## Minimum air-to-water ratio for ammonia stripping

A scrubber drain carries dissolved ammonia at total concentration $C_{\mathrm{in}}$. It is to leave a countercurrent stripping column at the lower concentration $C_{\mathrm{out}}$. The derivation finds the smallest ratio of air flow to water flow that permits this duty, and shows how the required column height grows as that ratio is approached.

### Premises and conventions

1. The column runs at steady state and uniform temperature. Water flows down at volumetric rate $L$ and air flows up at volumetric rate $G$. Both rates are constant along the column and refer to column conditions. Each stream moves in plug flow.
2. Dissolved ammonia consists of free $\mathrm{NH_3}$ and $\mathrm{NH_4^+}$, with total concentration $C=[\mathrm{NH_3}]+[\mathrm{NH_4^+}]$. Proton exchange between them is at equilibrium everywhere.
3. The solution is ideally dilute. With $h=[\mathrm{H^+}]$, the acid constant of ammonium is
$$K_a=\frac{h\,[\mathrm{NH_3}]}{[\mathrm{NH_4^+}]},$$
where $h$ and $K_a$ are in mol/L, and pH and $\mathrm{p}K_a$ are the negative decimal logarithms of their numerical values.
4. Added base holds $h$ at one value throughout the column. Its volume is neglected in $L$.
5. Free ammonia alone is volatile. Its dimensionless volatility is $H=C_{\mathrm{gas}}/C_{\mathrm{aq}}$ at equilibrium, where both concentrations are in moles per volume and $C_{\mathrm{aq}}$ counts free $\mathrm{NH_3}$.
6. The entering air contains no ammonia and no other gas that changes the acid–base balance of the water.
7. Per unit column height, ammonia passes from water to air at the rate $\beta\,([\mathrm{NH_3}]-y/H)$, where $y$ is the ammonia concentration in the air. The coefficient $\beta$ is constant along the column. It may change with $G$, but it stays positive and bounded.

The duty is described by the remaining fraction
$$x=\frac{C_{\mathrm{out}}}{C_{\mathrm{in}}},\qquad 0<x<1 .$$

### From free ammonia to total ammonia

The acid constant gives $[\mathrm{NH_4^+}]=(h/K_a)[\mathrm{NH_3}]$. Substitution into the total gives

$$C=[\mathrm{NH_3}]\left(1+\frac{h}{K_a}\right),$$

so the free fraction is

$$\theta=\frac{[\mathrm{NH_3}]}{C}=\frac{1}{1+h/K_a}. \tag{1}$$

Because $h$ is fixed, $\theta$ is the same at every height. Air in equilibrium with water of total concentration $C$ therefore has the concentration

$$y^*=H[\mathrm{NH_3}]=mC,\qquad m=\theta H. \tag{2}$$

The equilibrium relation is a straight line through the origin, and its slope $m$ contains the whole effect of pH.

### Material balance

Let $z$ be the height above the bottom of the column. Air enters at $z=0$ with $y=0$, and water leaves there with $C=C_{\mathrm{out}}$. Consider the part of the column below height $z$. Water brings in ammonia at the rate $LC(z)$. The leaving water removes $LC_{\mathrm{out}}$, and the air rising through the upper boundary removes $Gy(z)$. At steady state,

$$Gy(z)=L\,[C(z)-C_{\mathrm{out}}]. \tag{3}$$

At the top, where $C=C_{\mathrm{in}}$, this becomes

$$Gy_{\mathrm{out}}=L(C_{\mathrm{in}}-C_{\mathrm{out}}). \tag{4}$$

### Concentration profile

By (1) and (2), the transfer rate per unit height is

$$\beta\left(\theta C-\frac{y}{H}\right)=\theta\beta D,\qquad D=C-\frac{y}{m}.$$

The quantity $D$ is the driving force expressed as total ammonia in the water. In a slice of thickness $dz$, water enters from above with $C(z+dz)$ and leaves below with $C(z)$. The loss from the water equals the transfer to the air:

$$L\frac{dC}{dz}=\theta\beta D.$$

Define the dimensionless height $\zeta=\theta\beta z/L$ and the stripping factor $S=mG/L$. Then $dC/d\zeta=D$. Differentiation of (3) gives $dy/d\zeta=(L/G)D$. Hence

$$\frac{dD}{d\zeta}=\frac{dC}{d\zeta}-\frac1m\frac{dy}{d\zeta}
=\left(1-\frac{L}{mG}\right)D=aD,\qquad a=1-\frac1S. \tag{5}$$

At the bottom $y=0$, so $D(0)=C_{\mathrm{out}}$. The solution is $D=C_{\mathrm{out}}e^{a\zeta}$. Integrating $dC/d\zeta=D$ from the bottom gives, for $a\ne0$,

$$C(\zeta)=C_{\mathrm{out}}\left(1+\frac{e^{a\zeta}-1}{a}\right). \tag{6}$$

Let $N=\theta\beta Z/L$ be the dimensionless height of a column of height $Z$. The top condition $C(N)=C_{\mathrm{in}}=C_{\mathrm{out}}/x$ then requires

$$e^{aN}=1+a\,\frac{1-x}{x}. \tag{7}$$

### The smallest stripping factor

The left side of (7) is positive for every finite $N$. The right side must also be positive, so

$$a>-\frac{x}{1-x}.$$

Inserting $a=1-1/S$ gives

$$\frac1S<1+\frac{x}{1-x}=\frac1{1-x},
\qquad\text{hence}\qquad S>1-x. \tag{8}$$

This condition is necessary. It is also sufficient. When it holds and $S\ne1$, equation (7) has the solution

$$N=\frac1a\ln\left(1+a\,\frac{1-x}{x}\right). \tag{9}$$

The logarithm has the same sign as $a$, so $N$ is positive and finite. For $S=1$, equation (5) makes $D$ constant at $C_{\mathrm{out}}$. The concentration then rises linearly with $\zeta$, and $N=(1-x)/x$, again positive and finite. The height $Z=LN/(\theta\beta)$ is finite in both cases.

As $S$ decreases towards $1-x$, the argument of the logarithm in (9) tends to zero from above, while $a$ tends to the negative number $-x/(1-x)$. Thus $N\to\infty$. Since $\beta$ is bounded and $L$ and $\theta$ are fixed, $Z\to\infty$ as well. The value $1-x$ is the greatest lower bound of the usable stripping factors, and no column of finite height reaches it.

Since $S=\theta HG/L$, division by $\theta H$ and use of (1) give

$$\boxed{\left(\frac GL\right)_{\min}
=\frac{1-C_{\mathrm{out}}/C_{\mathrm{in}}}{H}\left(1+\frac{h}{K_a}\right)} \tag{10}$$

The word "minimum" denotes this limiting value, and an operating ratio must exceed it.

Equation (4) gives the limit a direct meaning. At $G/L=(1-x)/m$,

$$y_{\mathrm{out}}=\frac{L}{G}\,C_{\mathrm{in}}(1-x)=mC_{\mathrm{in}}.$$

The departing air would be in equilibrium with the entering water. The driving force vanishes at the top of the column, which is why the height diverges.

### Effect of pH

Let $r=h/K_a=10^{\mathrm{p}K_a-\mathrm{pH}}$. Lowering the pH by one unit replaces $r$ by $10r$. With $H$, $K_a$ and $x$ unchanged, the minimum ratio is multiplied by

$$q(r)=\frac{1+10r}{1+r}=10-\frac{9}{1+r}. \tag{11}$$

Its derivative, $9/(1+r)^2$, is positive, so the factor grows as the starting pH falls. A drop that starts at $\mathrm{pH}=\mathrm{p}K_a$ has $r=1$ and multiplies the minimum by $11/2$. A drop that starts one unit below $\mathrm{p}K_a$ has $r=10$ and multiplies it by 9.18. The factor approaches ten as $r\to\infty$. In the opposite limit, $r\to0$, the minimum ratio tends to $(1-x)/H$, and further addition of base cannot bring it below this floor.

Holding the pH fixed has a cost in base. Let the base be a fully dissociated hydroxide $\mathrm{MOH}$, whose cation $\mathrm{M^+}$ takes part in no other reaction, and let the total concentrations of all other nonvolatile solutes stay unchanged. At fixed $h$, the hydroxide concentration and the charge carried by those solutes are then unchanged too. Electroneutrality requires each lost $\mathrm{NH_4^+}$ to be replaced by one $\mathrm{M^+}$. The base dose per volume of water is

$$b=(1-\theta)(C_{\mathrm{in}}-C_{\mathrm{out}}). \tag{12}$$

### Illustration: a nitride-deposition scrubber drain

Consider a model drain from a nitride-deposition scrubber, held at pH 9. The water flow is 10⁻⁴ m³/s. Total ammonia is to fall from 10 to 1 mol/m³, so $x=$ 0.100. The model uses an assumed ammonium $\mathrm{p}K_a$ of 9.25 and an assumed volatility $H=$ 7 × 10⁻⁴. The results below belong to this model.

The acid–base ratio is

$$\frac{h}{K_a}=10^{\mathrm{p}K_a-\mathrm{pH}},$$

which equals 1.78. Equation (1) then gives a free fraction $\theta=$ 0.360. From (10), the minimum air-to-water ratio is

$$\left(\frac GL\right)_{\min}=\frac{(1-x)(1+h/K_a)}{H},$$

which equals **3570 m³ of air per m³ of water**. For the stated water flow, the limiting air flow is 0.357 m³/s. At this limit the departing air would contain $\theta HC_{\mathrm{in}}=$ 0.00252 mol/m³ of ammonia.

Let the column operate at 1.5 times the minimum ratio. The stripping factor is then $S=$ 1.35, and (9) gives a finite dimensionless height $N=$ 4.64. By (4), the departing air contains 0.00168 mol/m³ of ammonia. Equation (12) gives a base dose of 5.76 mol per m³ of water.

If the pH were held one unit lower, with the same duty, the minimum ratio would be 2.41 × 10⁴. This is 6.76 times the value at pH 9, in agreement with (11).

The minimum ratio falls steeply with rising pH well below $\mathrm{p}K_a$, by nearly a factor of ten per unit, and levels off above it towards the floor $(1-x)/H=$ 1290. The curve shows (10) against pH, with $x=$ 0.100, $H=$ 7 × 10⁻⁴ and $\mathrm{p}K_a=$ 9.25 held fixed.

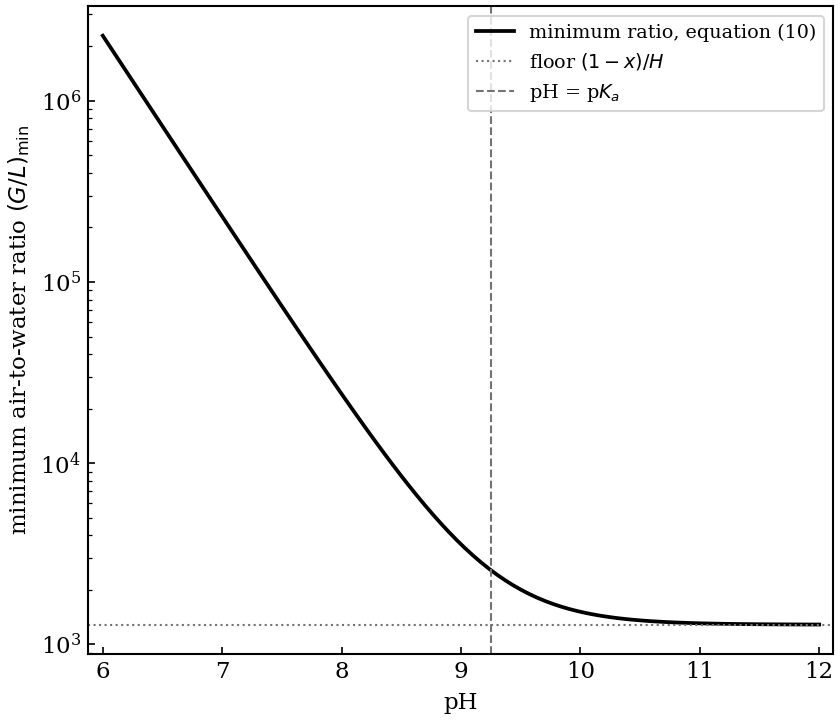

